# Neck growth and shrinkage of two spheres by grain-boundary diffusion

## Statement

Two equal solid spheres of radius $a$ touch at a point at time $t=0$ and join by a circular neck of radius $x\ll a$. Matter leaves the grain boundary that spans the neck, diffuses along the boundary to its edge and fills the neck there. Under the premises below, and to leading order in $x/a$, the neck radius obeys

$$x^6=\frac{192\,D_b\,\delta\,\gamma\,\Omega\,a^2}{k_BT}\,t \tag{1}$$

and the relative decrease of the distance between the sphere centres is

$$\varepsilon\equiv-\frac{\Delta L}{L_0}=\frac{x^2}{4a^2}=\left(\frac{3\,D_b\,\delta\,\gamma\,\Omega\,t}{k_BT\,a^4}\right)^{1/3}. \tag{2}$$

Here $D_b$ is the grain-boundary diffusion coefficient, $\delta$ the boundary width, $\gamma$ the surface energy per area, $\Omega$ the volume of the transported unit, $k_B$ the Boltzmann constant and $T$ the absolute temperature. The initial centre distance is $L_0=2a$.

## Premises and conventions

1. **Shape.** Outside the neck, each free surface remains part of a sphere of radius $a$. The neck surface has a concave semicircular profile of radius $\rho$, which spans the gap between the two spheres. Results are kept to leading order in $x/a$.
2. **Boundary.** The grain boundary is a flat disc of radius $x$. Its energy per area is set to zero, so the free surface crosses the boundary plane without a groove: the dihedral angle is $\pi$.
3. **Surface.** The surface energy $\gamma$ is isotropic and constant, and the surface stress equals $\gamma$.
4. **Path.** Matter moves from the disc to the neck along the grain boundary. Once at the edge, it spreads over the small neck surface without a significant drop in chemical potential. Transport from the outer sphere surfaces, through the lattice and through the vapour is set to zero.
5. **Mechanics.** The grains move as rigid bodies along the line of centres. No external force acts, and the ambient pressure is the zero of stress. Tensile stress counts as positive.
6. **Transported unit.** In an elemental solid the unit is an atom. In an oxide it is a neutral formula unit, and $D_b$ is the effective coefficient for the joint motion of its ions. With $\mu$ the chemical potential per unit, the flux density in the boundary is
$$J=-\frac{D_b}{\Omega k_BT}\frac{d\mu}{dr}. \tag{3}$$
This relation defines $D_b$.
7. **Quasi-steady state.** The boundary layer stores no matter. Units removed from the disc leave through its edge at the same rate. Temperature and all material parameters are constant.

The coordinate $r$ is the distance from the line of centres, measured in the boundary plane. A positive $J$ points outwards.

## Proof

### Step 1: geometry of the neck

Let each centre move towards the boundary plane by $h$, so that the centre distance is $L=2a-2h$. A sphere surface near the contact has the height

$$a-\sqrt{a^2-r^2}\simeq\frac{r^2}{2a}$$

above its lowest point. If the two spheres are continued through the contact region as undisturbed shapes, the separation between their surfaces is therefore

$$g(r)=\frac{r^2}{a}-2h. \tag{4}$$

Where $g<0$, the continued spheres overlap, and this doubly counted matter has to be removed. Where $g>0$ and $r<x$, there is a gap that has to be filled. By premise 4, the removed matter is the matter that fills the gap. Conservation of volume hence requires

$$\int_0^x g(r)\,2\pi r\,dr=\pi x^2\left(\frac{x^2}{2a}-2h\right)=0,$$

which gives

$$h=\frac{x^2}{4a}. \tag{5}$$

The separation at the neck edge follows from equations (4) and (5):

$$g(x)=\frac{x^2}{a}-\frac{x^2}{2a}=\frac{x^2}{2a}.$$

The semicircular neck profile spans this separation, so its diameter is $2\rho=g(x)$ and

$$\rho=\frac{x^2}{4a}. \tag{6}$$

The curved profile reaches outwards from $r=x$ by a distance of order $\rho$. The volume it adds is of order $x\rho^2\sim x^5/a^2$, whereas the overlap and the filled gap are each of order $x^4/a$. The ratio is of order $x/a$, so equation (5) is the leading-order result. Across the same distance $\rho$ the separation changes by an amount of order $x\rho/a\sim x^3/a^2$. This is smaller than $g(x)$ by a factor of order $x/a$, which justifies equation (6) to the same order.

Since $L_0=2a$, the relative shrinkage is

$$\varepsilon=\frac{2h}{2a}=\frac{x^2}{4a^2}. \tag{7}$$

The speed at which the two centres approach each other is

$$v=\frac{d(2h)}{dt}=\frac{x}{a}\frac{dx}{dt}. \tag{8}$$

### Step 2: chemical potential and stress

Consider a unit inserted into the grain boundary where the normal stress is $\sigma$. The insertion makes room for a volume $\Omega$ between the grains, and a tensile stress does the work $\sigma\Omega$ during this separation. Relative to a stress-free boundary, the chemical potential is therefore

$$\mu=-\Omega\sigma. \tag{9}$$

The elastic energy stored in the unit itself is absent because the grains are treated as rigid.

A unit added to a free surface changes the surface area by $\Omega\kappa$, where $\kappa$ is the sum of the two principal curvatures, positive for a convex solid. Its chemical potential is $\mu=\gamma\Omega\kappa$. At the neck, the circumference is convex with radius $x$ and the profile is concave with radius $\rho$:

$$\kappa=\frac1x-\frac1\rho.$$

The chemical potential is continuous where the boundary meets the neck surface. Equating the two expressions for $\mu$ gives the edge stress

$$\sigma(x)=\gamma\left(\frac1\rho-\frac1x\right). \tag{10}$$

Because $\rho/x=x/(4a)$ is small, the edge is under tension, and the leading term is $\gamma/\rho$.

### Step 3: the parabolic stress profile

Rigid approach of the grains at speed $v$ removes the same thickness per time at every point of the disc. The number of units removed per area and time is $v/\Omega$. By premise 7, all units removed inside a circle of radius $r$ cross that circle through the boundary layer of width $\delta$:

$$2\pi r\,\delta\,J(r)=\pi r^2\,\frac{v}{\Omega}. \tag{11}$$

Inserting equation (9) into equation (3) gives

$$J=\frac{D_b}{k_BT}\frac{d\sigma}{dr}.$$

Equation (11) then becomes

$$\frac{d\sigma}{dr}=\frac{k_BT\,v}{2\Omega D_b\delta}\,r.$$

Integration from $r$ to $x$ yields

$$\sigma(r)=\sigma(x)-\frac{k_BT\,v}{4\Omega D_b\delta}\left(x^2-r^2\right). \tag{12}$$

For approaching centres, $v>0$, the stress increases from the middle to the edge. The chemical potential decreases in the same direction, and matter flows outwards.

### Step 4: force balance fixes the approach speed

Cut the pair along the boundary plane. The force transmitted across the cut consists of the normal stress on the disc and the surface tension along its perimeter. The surface tension acts perpendicular to the plane because the dihedral angle is $\pi$. With no external force,

$$\int_0^x\sigma(r)\,2\pi r\,dr+2\pi x\gamma=0. \tag{13}$$

The mean stress on the disc is thus $\bar\sigma=-2\gamma/x$. Averaging equation (12) over the disc requires

$$\frac{1}{\pi x^2}\int_0^x\left(x^2-r^2\right)2\pi r\,dr=\frac{x^2}{2},$$

and therefore

$$\bar\sigma=\sigma(x)-\frac{k_BT\,v\,x^2}{8\Omega D_b\delta}.$$

Solving for the speed gives

$$v=\frac{8\Omega D_b\delta}{k_BT\,x^2}\left[\sigma(x)-\bar\sigma\right]. \tag{14}$$

The bracket follows from equation (10), the mean stress and equation (6):

$$\sigma(x)-\bar\sigma=\gamma\left(\frac1\rho+\frac1x\right)=\frac{\gamma}{\rho}\left(1+\frac{x}{4a}\right). \tag{15}$$

The second term in the last parenthesis is of order $x/a$, the same order as the terms dropped in Step 1. Consistency demands that it be dropped too. To leading order the edge stress is $\gamma/\rho$, the net force of the normal stresses vanishes, and

$$v=\frac{8\Omega D_b\delta\gamma}{k_BT\,\rho\,x^2}=\frac{32\,\Omega D_b\delta\gamma\,a}{k_BT\,x^4}. \tag{16}$$

Substituting the first form of equation (16) into equation (12) gives the leading-order stress

$$\sigma(r)=\frac{\gamma}{\rho}\left(\frac{2r^2}{x^2}-1\right). \tag{17}$$

The middle of the disc is under a compression $\gamma/\rho$, equal in magnitude to the tension at the edge. The stress changes sign at $r=x/\sqrt2$, which divides the disc into two parts of equal area.

### Step 5: integration in time

Equations (8) and (16) are two expressions for the same speed. Equating them gives

$$x^5\frac{dx}{dt}=\frac{32\,D_b\delta\gamma\Omega\,a^2}{k_BT}. \tag{18}$$

The right-hand side is constant. With $x=0$ at $t=0$, integration of the left-hand side produces $x^6/6$, and multiplication by 6 gives equation (1).

For the shrinkage, raise equation (7) to the third power and insert equation (1):

$$\varepsilon^3=\frac{x^6}{4^3a^6}=\frac{192}{4^3}\,\frac{D_b\delta\gamma\Omega\,t}{k_BT\,a^4}=\frac{3D_b\delta\gamma\Omega\,t}{k_BT\,a^4}.$$

The cube root is equation (2). This completes the proof.

## Verification by an energy balance

The rate at which surface energy is released must equal the rate at which diffusion dissipates free energy. This condition checks the speed without using the force balance.

The neck covers a cap of area $2\pi a\left(a-\sqrt{a^2-x^2}\right)\simeq\pi x^2$ on each sphere. The new neck surface has an area of order $x\rho\sim x^3/a$, which is smaller by a factor of order $x/a$. The grain boundary has no energy by premise 2. The leading change of free energy is therefore $-2\pi\gamma x^2$, and energy is released at the rate

$$P_s=4\pi\gamma x\frac{dx}{dt}=4\pi\gamma a\,v, \tag{19}$$

where the last form uses equation (8).

Diffusion in the boundary dissipates the product of the flux and the driving force $-d\mu/dr=\Omega\,d\sigma/dr$, integrated over the layer:

$$P_d=\int_0^x J\,\Omega\frac{d\sigma}{dr}\,2\pi r\,\delta\,dr.$$

Inserting $J\delta=rv/(2\Omega)$ and the stress gradient of Step 3 gives

$$P_d=\int_0^x\frac{\pi k_BT\,v^2}{2\Omega D_b\delta}\,r^3\,dr=\frac{\pi k_BT\,v^2x^4}{8\Omega D_b\delta}. \tag{20}$$

By premise 4, spreading over the neck surface adds no dissipation at this order. Setting $P_d=P_s$ and dividing by $v$ leads to

$$v=\frac{32\,\Omega D_b\delta\gamma\,a}{k_BT\,x^4},$$

in agreement with equation (16).

## Consequences

**Time dependence.** Equations (1) and (2) give $x\propto t^{1/6}$ and $\varepsilon\propto t^{1/3}$. The edge stress $\gamma/\rho=4a\gamma/x^2$ falls as $t^{-1/3}$, so the driving stress weakens as the neck widens.

**Size dependence.** Solving equation (2) for the time gives

$$t=\frac{k_BT\,a^4\,\varepsilon^3}{3D_b\delta\gamma\Omega}. \tag{21}$$

At fixed temperature and material parameters, the time to reach a chosen shrinkage is proportional to $a^4$. Doubling the radius multiplies this time by $2^4$.

**Parameter group.** The material parameters enter through the single product $D_b\delta\gamma\Omega$. A measurement of $x(t)$ at known $a$ and $T$, interpreted with equation (1), determines this product but not its separate factors.

## Numerical illustration: a model yttria-stabilised zirconia powder

Consider two touching spheres in a model powder of yttria-stabilised zirconia, held at 1400 K for 600 s. The transported unit is a formula unit of the oxide. The following parameters are assumed for the model:

| Quantity | Assumed value |
|---|---|
| Sphere radius $a$ | 250 nm |
| Effective boundary diffusion coefficient $D_b$ | 10⁻¹⁸ m²/s |
| Boundary width $\delta$ | 1 nm |
| Surface energy $\gamma$ | 1 J/m² |
| Volume of the transported unit $\Omega$ | 0.035 nm³ |

The thermal energy is $k_BT=$ 1.93 × 10⁻²⁰ J. The material group in equation (1) is

$$B=\frac{D_b\delta\gamma\Omega}{k_BT},$$

with the value 1.81 × 10⁻³⁶ m⁴/s. Equation (1) then gives a neck radius

$$x=\left(192\,B\,a^2t\right)^{1/6}$$

of 48.5 nm, so that $x/a=$ 0.194.

The profile radius from equation (6) is 2.35 nm, and the leading-order edge tension $\gamma/\rho$ is 425 MPa. The correction $x/(4a)$ in equation (15), dropped at leading order, equals 0.0485 here.

The stress in the boundary rises from compression in the middle to an equally large tension at the edge, and it passes through zero at $r=x/\sqrt2$ at both times shown. After 600 s it is half as large at every $r/x$ as after 75 s. The curves follow equation (17) for the model powder at 1400 K with $a=$ 250 nm and the other parameters as in the table.

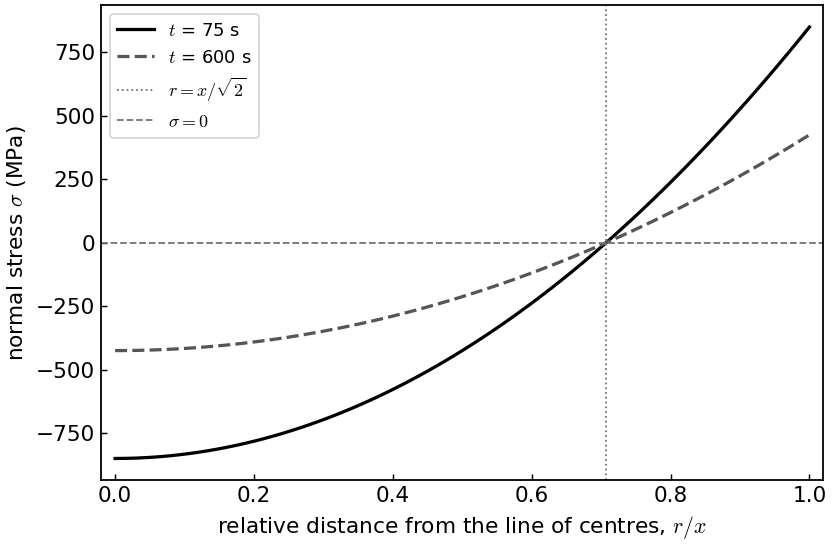

Equation (2) gives a relative shrinkage of 0.941 percent. The centres have approached each other by $2h=$ 4.71 nm, and at the end of the hold they still approach at 0.00262 nm/s.

For spheres of twice the radius, with the other parameters unchanged, equation (21) gives a time of 9600 s to reach the same relative shrinkage.